# When is the linewidth $\pi S_0$ good enough?

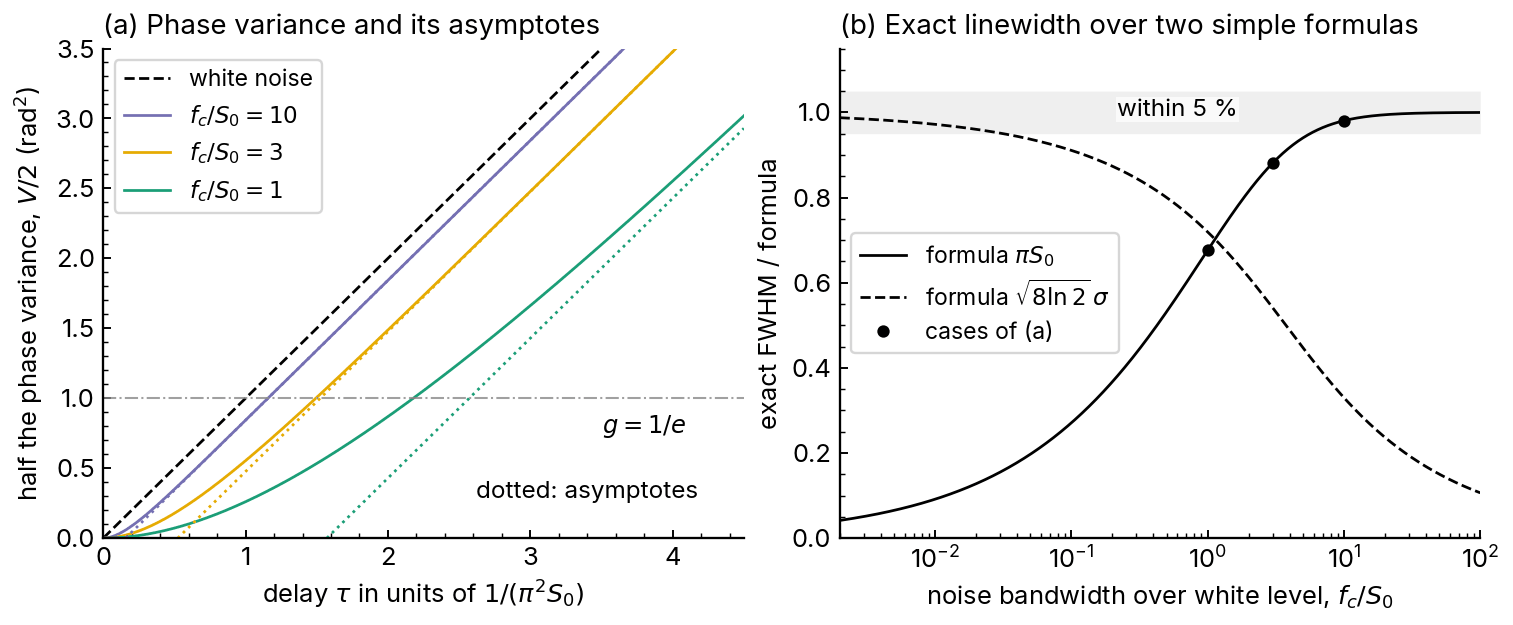

**Problem.** A model laser has Gaussian frequency noise with one-sided density $S(f)=S_0/[1+(f/f_c)^2]$, where $S_0=10^5$ Hz²/Hz, and no flicker noise. For which bandwidths $f_c$ does the exact linewidth (FWHM) lie within 5% of $\pi S_0$? What is the width at $f_c=100$ kHz?

**Solution.** In (b), follow the solid curve into the grey band. It enters near $f_c/S_0\approx6$ and stays there up to the right edge, so $\pi S_0=314$ kHz serves from about 0.6 MHz upwards.

Panel (a) shows why. The field correlation is $g=e^{-V/2}$. Every dotted asymptote runs parallel to the white-noise line, and its offset only rescales $g$, which changes the height of the line but not its width. The error comes from the curved start, which for the blue curve is over long before $g=1/e$.

For slow noise, use the Gaussian width $\sqrt{8\ln2}\,\sigma$, with $\sigma^2=\pi S_0f_c/2$. The dashed curve leaves the band near $f_c/S_0\approx0.03$, or 3 kHz.

At $f_c=100$ kHz neither formula is good enough. Multiply 314 kHz by the height of the leftmost dot in (b): the width is about 210 kHz.

**Range.** Use $\pi S_0$ for $f_c\gtrsim6S_0$, the Gaussian width for $f_c\lesssim0.03S_0$, and the curves in between.